# The strain-induced pseudomagnetic field in graphene

A nonuniform strain acts on the low-energy electrons of graphene as a magnetic field whose sign is opposite in the two valleys of the band structure. The derivation leads from the change of individual bonds to this field and its Landau levels, and then applies both to a periodically buckled sheet.

## 1. Conventions and premises

The flat sheet lies in the $xy$ plane, with $x$ along a zigzag direction, $y$ along an armchair direction and $z$ completing a right-handed frame. The honeycomb lattice consists of two sublattices, A and B. With $a$ the carbon–carbon distance, the vectors from an A atom to its three B neighbours are $\boldsymbol\delta_j=a\,\mathbf n_j$, where

$$\mathbf n_1=(0,1),\qquad \mathbf n_2=\left(-\tfrac{\sqrt3}{2},-\tfrac12\right),\qquad \mathbf n_3=\left(\tfrac{\sqrt3}{2},-\tfrac12\right).$$

Each atom keeps its undeformed position $\mathbf r=(x,y)$ as its label. A deformation moves it by $\mathbf u(\mathbf r)$ in the plane and by $h(\mathbf r)$ along $z$. The electron charge is $-e$ with $e>0$, so a real vector potential enters through $\mathbf p+e\mathbf A_{\rm real}$, with $\mathbf p=-i\hbar\nabla$. Units are SI.

Four premises define the model.

- **P1, tight binding.** Each atom carries one orbital, and the orbitals are orthonormal. Their on-site energy is zero, with or without strain. Nearest neighbours are coupled by a matrix element $-t_j$, where $t_j$ is called the hopping energy of bond $j$. The electrons are independent, and spin is a twofold degeneracy.
- **P2, bond law.** A bond whose length changes by $\Delta d_j$ has $t_j=t+\Delta t_j$ with $\Delta t_j=-\beta t\,\Delta d_j/a$. The constants $t$ and $\beta$ are positive, so stretching weakens a bond.
- **P3, small deformation.** The gradients of $\mathbf u$ and the squared slope $|\nabla h|^2$ are small and are kept to first order, and $|\Delta t_j|\ll t$.
- **P4, slow variation.** The strain and the envelopes of the wave functions vary over lengths much greater than $a$. Terms of first order in $a\nabla$ or in the strain are kept, and their products are dropped.

## 2. The unstrained lattice and its two valleys

Let $\psi_{\rm A}$ and $\psi_{\rm B}$ be the amplitudes of the wave function on the two sublattices. By P1 the Schrödinger equation links each amplitude to those of its three neighbours:

$$E\,\psi_{\rm A}(\mathbf r)=-\sum_j t_j\,\psi_{\rm B}(\mathbf r+\boldsymbol\delta_j),\qquad E\,\psi_{\rm B}(\mathbf r)=-\sum_j t_j\,\psi_{\rm A}(\mathbf r-\boldsymbol\delta_j).\tag{1}$$

Here $t_j$ is evaluated at the midpoint of the bond concerned. Without strain, plane waves $e^{i\mathbf k\cdot\mathbf r}$ solve (1) with

$$E=\pm|f(\mathbf k)|,\qquad f(\mathbf k)=-t\sum_j e^{i\mathbf k\cdot\boldsymbol\delta_j}.$$

The two bands touch where $f=0$. Three complex numbers of unit modulus add to zero when they are a third of a turn apart, and they can be so arranged in two cyclic orders. Up to reciprocal lattice vectors there are therefore two touching points, the Dirac points

$$\mathbf K_\tau=\tau\left(\frac{4\pi}{3\sqrt3\,a},\,0\right),\qquad \tau=\pm1.$$

The neighbourhood of each point is called a valley, and $\tau$ is the valley index. At $\mathbf K_\tau$ the phase factors of the three bonds are $1$, $e^{-2\pi i\tau/3}$ and $e^{2\pi i\tau/3}$. For any three quantities $X_j$ it follows that

$$\sum_j X_j\,e^{i\mathbf K_\tau\cdot\boldsymbol\delta_j}=X_1-\frac{X_2+X_3}{2}+i\tau\frac{\sqrt3}{2}\,(X_3-X_2).\tag{2}$$

Taking for $X_j$ first the $x$ components and then the $y$ components of the bond vectors gives

$$\sum_j\boldsymbol\delta_j\,e^{i\mathbf K_\tau\cdot\boldsymbol\delta_j}=\frac{3a}{2}\,(i\tau,\,1).\tag{3}$$

## 3. From deformation to bond lengths

By P4 the relative displacement of two neighbours is the bond vector times the gradient of the displacement. The deformed bond has the in-plane part $a[\mathbf n_j+(\mathbf n_j\cdot\nabla)\mathbf u]$ and the vertical part $a\,\mathbf n_j\cdot\nabla h$. To the order kept in P3, its squared length is

$$d_j^2=a^2\left[1+2\,\mathbf n_j\cdot(\mathbf n_j\cdot\nabla)\mathbf u+(\mathbf n_j\cdot\nabla h)^2\right].$$

Expanding the square root gives the relative elongation

$$\epsilon_j=\frac{\Delta d_j}{a}=\sum_{\mu,\nu}n_{j\mu}\,u_{\mu\nu}\,n_{j\nu},\qquad u_{\mu\nu}=\tfrac12\left(\partial_\mu u_\nu+\partial_\nu u_\mu+\partial_\mu h\,\partial_\nu h\right),\tag{4}$$

where $\mu$ and $\nu$ run over $x$ and $y$. Equation (4) defines the strain tensor; its component $u_{xy}$ is half the engineering shear strain. Inserting the three bond directions yields

$$\epsilon_1=u_{yy},\qquad \epsilon_{2,3}=\tfrac34u_{xx}+\tfrac14u_{yy}\pm\tfrac{\sqrt3}{2}u_{xy},$$

with the upper sign for bond 2. Hence $\epsilon_1-(\epsilon_2+\epsilon_3)/2=\tfrac34(u_{yy}-u_{xx})$ and $\epsilon_3-\epsilon_2=-\sqrt3\,u_{xy}$. With $\Delta t_j=-\beta t\epsilon_j$ from P2, identity (2) gives

$$-\sum_j\Delta t_j\,e^{i\mathbf K_\tau\cdot\boldsymbol\delta_j}=\frac{3\beta t}{4}\left(u_{yy}-u_{xx}-2i\tau\,u_{xy}\right).\tag{5}$$

## 4. The envelope equation and the vector potential

Transferring an electron between the valleys takes a wave vector of order $1/a$. By P4 the strain has no such Fourier components, so each valley can be treated separately. In valley $\tau$, write each amplitude as a fast carrier wave times a slow envelope:

$$\psi_{\rm A,B}(\mathbf r)=e^{i\mathbf K_\tau\cdot\mathbf r}\,F_{\rm A,B}(\mathbf r).$$

Insert this into the first equation of (1), cancel the carrier wave and expand the envelope to first order in the bond vector:

$$E\,F_{\rm A}=-\sum_j(t+\Delta t_j)\,e^{i\mathbf K_\tau\cdot\boldsymbol\delta_j}\left(F_{\rm B}+\boldsymbol\delta_j\cdot\nabla F_{\rm B}\right).$$

Multiplying out produces four terms. The term with $t$ and no gradient vanishes because $f(\mathbf K_\tau)=0$. The term with both $\Delta t_j$ and the gradient is dropped by P4. The term with $t$ and the gradient follows from (3):

$$-\frac{3ta}{2}\,(i\tau\,\partial_x+\partial_y)F_{\rm B}=v\,(\tau p_x-ip_y)F_{\rm B},\qquad v=\frac{3ta}{2\hbar}.$$

The remaining term is (5) times $F_{\rm B}$. Define two real functions $A_x$ and $A_y$ by setting (5) equal to $ve(A_x-i\tau A_y)$. Since $3\beta t/(4ve)=\hbar\beta/(2ea)$, comparing real and imaginary parts gives

$$\boxed{\;\mathbf A=-\frac{\hbar\beta}{2ea}\,\left(u_{xx}-u_{yy},\;-2u_{xy}\right)\;}\tag{6}$$

The hopping energy $t$ has cancelled from $\mathbf A$. Because $\tau^2=1$, the two surviving terms combine into $E F_{\rm A}=vDF_{\rm B}$, where

$$D=\tau\Pi_x-i\Pi_y,\qquad \boldsymbol\Pi=\mathbf p+\tau e\mathbf A.$$

The second equation of (1) has the bond vectors reversed, which conjugates the phase factors and changes the sign of the gradient term. The same steps then give $EF_{\rm B}=vD^\dagger F_{\rm A}$ with $D^\dagger=\tau\Pi_x+i\Pi_y$. The Hamiltonian acting on the pair $(F_{\rm A},F_{\rm B})$ is thus

$$H_\tau=v\begin{pmatrix}0&D\\D^\dagger&0\end{pmatrix}.\tag{7}$$

For $\mathbf A=0$ its energies are $\pm v|\mathbf p|$, so $v$ is the band velocity. With strain, $\tau\mathbf A$ stands where a real vector potential would stand: valley $\tau=+1$ sees $+\mathbf A$ and valley $\tau=-1$ sees $-\mathbf A$.

## 5. The pseudomagnetic field

The field acting in valley $\tau$ is $\tau B_s$ along $z$, where $B_s$ is the curl of (6):

$$B_s=\partial_xA_y-\partial_yA_x=\frac{\hbar\beta}{2ea}\left[2\,\partial_xu_{xy}+\partial_y(u_{xx}-u_{yy})\right].\tag{8}$$

Four consequences follow.

1. **Equal biaxial strain has no effect in (7).** If $u_{xx}=u_{yy}$ and $u_{xy}=0$, then $\mathbf A=0$.
2. **Uniform strain gives no field.** A constant $\mathbf A$ moves the Dirac point to $\mathbf p=-\tau e\mathbf A$ and leaves $B_s=0$. A field requires a strain gradient.
3. **Periodic strain gives zero mean field.** Each term of (8) is the derivative of a periodic function and integrates to zero over a period.
4. **Time reversal is preserved.** Complex conjugation reverses $\mathbf p$ and leaves $\mathbf A$ unchanged, so $H_+^*=H_-$. Every state in one valley has a partner of equal energy and equal density in the other.

The field enters the spectrum through a commutator. From $[p_x,A_y]=-i\hbar\,\partial_xA_y$ and $[A_x,p_y]=i\hbar\,\partial_yA_x$ one obtains $[\Pi_x,\Pi_y]=-i\hbar e\tau B_s$. Therefore

$$[D,D^\dagger]=2i\tau\,[\Pi_x,\Pi_y]=2\hbar eB_s.\tag{9}$$

One factor $\tau$ comes from the lattice phases and another from the valley-odd potential. Their product is 1, so (9) is the same in both valleys.

## 6. A displacement that gives a uniform field

Take a flat sheet, $h=0$, with the in-plane displacement

$$\mathbf u=c\,(2xy,\;x^2-y^2),$$

where the constant $c$ has the dimension of an inverse length. Equation (4) gives $u_{xx}=2cy$, $u_{yy}=-2cy$ and $u_{xy}=2cx$. The two terms in the bracket of (8) each equal $4c$, so

$$\boxed{\;B_s=\frac{4\hbar\beta c}{ea}\;}\qquad \mathbf A=\frac{B_s}{2}\,(-y,\,x).\tag{10}$$

The field is uniform, and its sign is that of $c$.

## 7. Landau levels

### The spectrum

Let $c>0$, so that $B_s>0$, and define the magnetic length $\ell=\sqrt{\hbar/(eB_s)}$. By (9) the operator $b=D/\sqrt{2\hbar eB_s}$ obeys $[b,b^\dagger]=1$, the algebra of the harmonic oscillator. There are consequently states $|n\rangle$, $n=0,1,2,\dots$, with $b|n\rangle=\sqrt n\,|n-1\rangle$ and $b^\dagger|n-1\rangle=\sqrt n\,|n\rangle$. The Hamiltonian becomes

$$H_\tau=v\sqrt{2\hbar eB_s}\begin{pmatrix}0&b\\b^\dagger&0\end{pmatrix}.$$

For $n\ge1$, applying the matrix to the pair $(|n-1\rangle,\pm|n\rangle)$ returns the same pair times $\pm\sqrt n$. Applying it to $(0,|0\rangle)$ gives zero. These pairs span all states, so the list of levels is complete. For $c<0$ the commutator (9) changes sign, and $D$ and $D^\dagger$ exchange roles. For either sign the Landau levels are

$$\boxed{\;E_n=\pm v\sqrt{2\hbar e|B_s|\,n},\qquad n=0,1,2,\dots\;}\tag{11}$$

### The zero mode

The states with $n\ge1$ have equal weight on the two sublattices. The state with $n=0$, the zero mode, lies on sublattice B when $B_s>0$. A zero-energy component on A would have to satisfy $D^\dagger F_{\rm A}=0$, but (9) implies

$$\|D^\dagger F_{\rm A}\|^2=\|DF_{\rm A}\|^2+2\hbar eB_s\|F_{\rm A}\|^2,$$

which is positive for any nonzero normalisable $F_{\rm A}$. This argument does not contain $\tau$. **The zero mode therefore occupies the same sublattice in both valleys: B for $B_s>0$ and A for $B_s<0$.**

To find its wave functions for $B_s>0$, put $w=x-i\tau y$ and use the potential in (10):

$$D=-i\tau\hbar\left(\partial_x-i\tau\,\partial_y+\frac{w}{2\ell^2}\right).$$

The derivative $\partial_x-i\tau\partial_y$ gives zero on $w$ and gives $2w$ on $r^2=x^2+y^2$. Hence $DF_{\rm B}=0$ is solved by

$$F_{\rm B}=w^m\,e^{-r^2/4\ell^2},\qquad m=0,1,2,\dots$$

The density of state $m$ peaks at $r^2=2m\ell^2$. A disc of radius $R\gg\ell$ thus holds $R^2/(2\ell^2)$ such states, or $eB_s/(2\pi\hbar)$ per unit area for each valley and spin.

### Comparison with a real field

A real field $B$ along $z$ adds the same term $e\mathbf A_{\rm real}$ to $\boldsymbol\Pi$ in both valleys, and (9) becomes

$$[D,D^\dagger]=2\hbar e\,(B_s+\tau B).$$

With $B>0$ and no strain, the zero mode lies on B in one valley and on A in the other, so the two sublattices are equally occupied. With both fields present, $|B_s|$ in (11) is replaced by $|B_s+\tau B|$, and the levels with $n\ge1$ split by valley.

### Range of validity

The displacement of Section 6 has principal strains $\pm2|c|r$, which grow with distance from the origin. In a disc of radius $R$, P3 requires $2\beta|c|R=aR/(2\ell^2)\ll1$, with $\ell$ formed from $|B_s|$. Applying $b^\dagger$ to the Gaussian $n$ times gives $(w^*)^n e^{-r^2/4\ell^2}$, whose density peaks at $r=\ell\sqrt{2n}$ and has a width of order $\ell$. This state must fit inside the disc. Equation (11) therefore describes interior states when

$$\ell\sqrt{2(n+1)}\ll R\ll\ell^2/a.$$

These inequalities imply $a\sqrt{2(n+1)}/\ell\ll1$, which is P4 for the envelope.

## 8. A periodically buckled sheet

### The field of a ripple

Assume now that the atoms are held at their in-plane positions, $\mathbf u=0$. Let the height be a function of the single coordinate $s=x\cos\phi+y\sin\phi$, where $\phi$ is measured from the zigzag axis. With primes denoting $d/ds$, equation (4) gives $u_{xx}-u_{yy}=\tfrac12h'^2\cos2\phi$ and $2u_{xy}=\tfrac12h'^2\sin2\phi$. Substituting in (8) and using $\cos\phi\sin2\phi+\sin\phi\cos2\phi=\sin3\phi$ leads to

$$B_s=\frac{\hbar\beta}{2ea}\,h'h''\sin3\phi.$$

The field vanishes when the height varies along a zigzag direction and is largest in magnitude when it varies along an armchair direction.

Take the armchair case $\phi=\pi/2$, with $h=h_0\cos Gy$ and period $L=2\pi/G$. The one nonzero strain component is

$$u_{yy}=\bar u\,(1-\cos Qy),\qquad \bar u=\frac{h_0^2G^2}{4},\qquad Q=2G,$$

and the field is

$$B_s=-B_0\sin Qy,\qquad B_0=\frac{\hbar\beta h_0^2G^3}{4ea}.\tag{12}$$

It forms stripes of alternating sign, each of width $L/4$. The premise $\mathbf u=0$ is needed for this result: an added displacement $u_y=(\bar u/Q)\sin Qy$ would make the strain uniform and remove the field.

### Zero modes of the ripple

Nothing depends on $x$, so the envelopes can be taken proportional to $e^{iq_xx}$. Then $D=\hbar(W-\partial_y)$ and $D^\dagger=\hbar(W+\partial_y)$, with $W(y)=\tau q_x+eA_x/\hbar$. Choose $\tau q_x=-\beta\bar u/(2a)$, which makes $W$ vanish at the centres of the stripes:

$$W=-\kappa Q\cos Qy,\qquad \kappa=\frac{\beta\bar u}{2aQ}=\frac{\pi\beta h_0^2}{8aL}.$$

Comparison with (12) shows that $\kappa Q^2=eB_0/\hbar=1/\ell^2$, where $\ell$ now refers to the peak field. The equations $DF_{\rm B}=0$ and $D^\dagger F_{\rm A}=0$ are of first order and integrate to

$$F_{\rm B}\propto e^{-\kappa\sin Qy},\qquad F_{\rm A}\propto e^{+\kappa\sin Qy}.\tag{13}$$

Both functions are periodic, and each is a zero mode with the other component set to zero. The B mode peaks where $B_s=+B_0$ and the A mode where $B_s=-B_0$, in both valleys.

The plot below shows the field (12) and the densities of the two zero modes (13), each divided by its peak value, over one period $L$ of the ripple for $\kappa$ = 4.01, the value in the model of Section 9. The B mode is concentrated in the stripes of positive field and the A mode in those of negative field. Both densities are very small at the stripe boundaries, where the field changes sign.

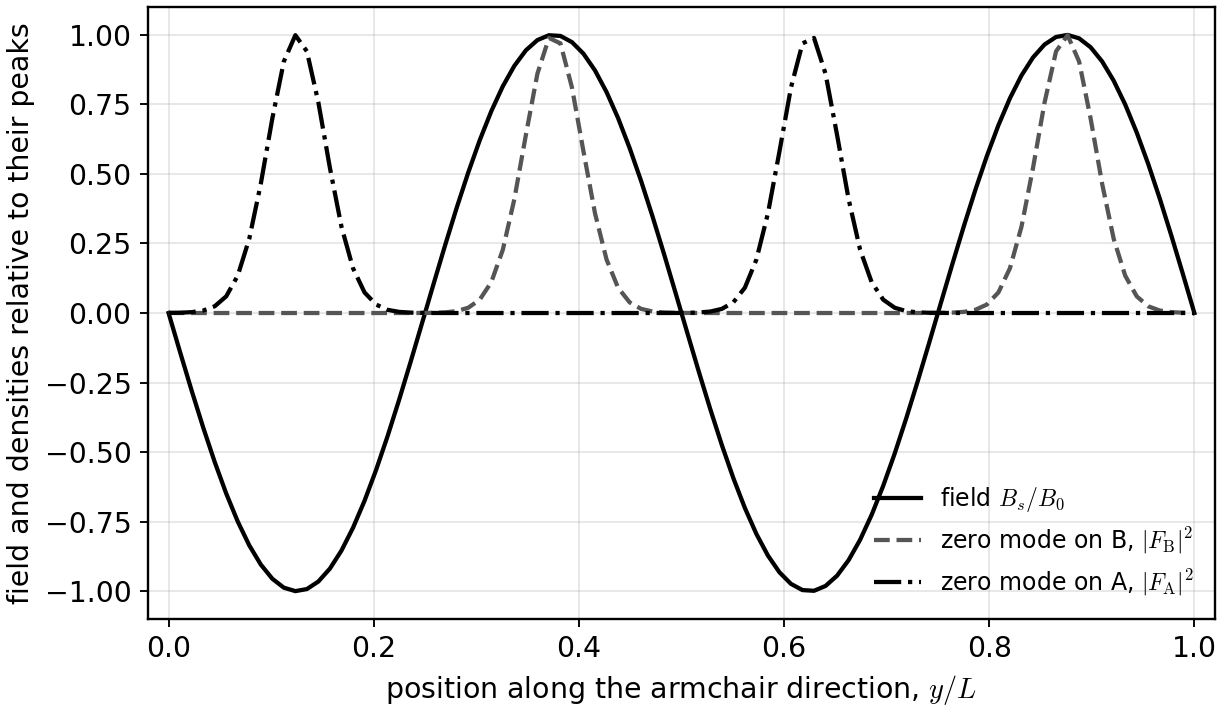

### When the stripes hold Landau levels

Eliminating $F_{\rm A}$ from (7) gives $E^2F_{\rm B}=v^2D^\dagger DF_{\rm B}$, where $D^\dagger D=\hbar^2(-\partial_y^2+W^2+dW/dy)$. In the variable $\theta=Qy+\pi/2$, which is zero at the centre of a positive stripe, this reads

$$\left(-\frac{d^2}{d\theta^2}+\kappa^2\sin^2\theta-\kappa\cos\theta\right)F_{\rm B}=\left(\frac{E}{\hbar vQ}\right)^2F_{\rm B}.$$

For $\kappa\gg1$ the low states are confined to $|\theta|\sim\kappa^{-1/2}$, where the potential is $\kappa^2\theta^2-\kappa$ to leading order. This oscillator has eigenvalues $(2n+1)\kappa-\kappa=2\kappa n$. The energies $\pm\hbar vQ\sqrt{2\kappa n}$ are those of (11) with $|B_s|=B_0$. The well at $\theta=\pi$, in the negative stripe, has eigenvalues $2\kappa(n+1)$ and repeats the nonzero levels, so these come in pairs.

Between the wells, at $\theta=\pm\pi/2$, the potential equals $\kappa^2$. An oscillator level lies below this barrier when

$$n<\kappa/2.\tag{14}$$

At a fixed maximum slope $h_0G$, the field $B_0$ scales as $1/L$ while $\kappa$ scales as $L$. A shorter period thus raises the field but confines fewer levels.

## 9. Numerical illustration: buckled graphene on NbSe₂

Consider a model of a graphene channel buckled periodically on NbSe₂. The substrate is represented by two assumptions: it imposes the profile $h_0\cos Gy$ along the armchair direction, and it holds the atoms at $\mathbf u=0$. The assumed geometry is $h_0$ = 10 nm and $L$ = 210 nm. The assumed sheet parameters are $a$ = 0.14 nm, $t$ = 2.8 eV and $\beta$ = 3. All results below belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Band velocity | $3ta/(2\hbar)$ | 8.93 × 10⁵ m/s |
| Peak strain | $2\bar u$ | 4.48 % |
| Largest relative hopping change | $2\beta\bar u$ | 0.134 |
| Peak field $B_0$ | Eq. (12) | 9.44 T |
| Magnetic length $\ell$ | $\sqrt{\hbar/(eB_0)}$ | 8.35 nm |
| Stripe width | $L/4$ | 52.5 nm |
| Confinement parameter $\kappa$ | $\pi\beta h_0^2/(8aL)$ | 4.01 |
| First level $E_1$ | Eq. (11) at $B_0$ | 99.6 meV |

The level $n=1$ satisfies (14). Two diagonalisations measure the effect on it of treating the field as uniform and of replacing the lattice by envelopes. They concern states centred on a stripe, that is, with the wave number along $x$ chosen so that $W=0$ at the stripe centres. In both, the amplitudes are taken periodic over $L/2$ and expanded in the waves $e^{imQy}$ with $-12\le m\le12$. The energies are the eigenvalues of the block matrix with $M$ in the upper right and $M^\dagger$ in the lower left, where $M$ couples the B amplitudes to the A amplitudes.

**Envelope equation with the sinusoidal field.** Here $M$ is the matrix of $vD$. With $\delta$ the Kronecker symbol,

$$M_{mm'}=-\hbar vQ\left(\tfrac{\kappa}{2}\,\delta_{|m-m'|,1}+im\,\delta_{mm'}\right).$$

**Lattice equation.** The hopping energies are $t_1=t(1-\beta u_{yy})$ and $t_2=t_3=t(1-\beta u_{yy}/4)$. For amplitudes proportional to $e^{ik_xx}$, bonds 2 and 3 combine, and (1) becomes

$$E\,\psi_{\rm A}(y)=-t_1(y+\tfrac a2)\,\psi_{\rm B}(y+a)+g\,t_2(y-\tfrac a4)\,\psi_{\rm B}(y-\tfrac a2),$$

with $g=-2\cos(\sqrt3\,k_xa/2)$. Choosing $k_x$ so that $g=(1-\beta\bar u)/(1-\beta\bar u/4)$ makes $t_1=gt_2$ at the stripe centres, which is the lattice form of $W=0$. The strain has the matrix $U_{mm'}=\bar u\,(\delta_{mm'}-\tfrac12\delta_{|m-m'|,1})$, so

$$M_{mm'}=-t\,(\delta_{mm'}-\beta U_{mm'})\,e^{i(m+m')Qa/2}+gt\,(\delta_{mm'}-\tfrac{\beta}{4}U_{mm'})\,e^{-i(m+m')Qa/4}.$$

For states centred on a stripe, the three treatments give the following non-negative energies.

| Treatment | Lowest level (meV) | First excited pair (meV) |
|---|---|---|
| Uniform field $B_0$ | 0 | 99.6, twice |
| Envelope, sinusoidal field | 0 | 96.0, twice |
| Lattice | 0.0038 | 93.8 and 93.9 |

For these states, the variation of the field across a stripe lowers the first level by 3.6 %. The lower member of the lattice pair lies 5.8 % below the uniform-field value, and the lowest lattice level is less than a hundredth of that member's energy.

The model sheet thus has stripes of pseudomagnetic field reaching ±9.44 T with no magnet applied, and first-Landau-level states that, when centred on a stripe, lie 93.8 meV above the Dirac point. By (13), the zero-mode densities on the two sublattices at the centre of a stripe stand in the ratio $e^{4\kappa}$ = 9.1 × 10⁶. The favoured sublattice is the same in both valleys and alternates between B and A every 52.5 nm.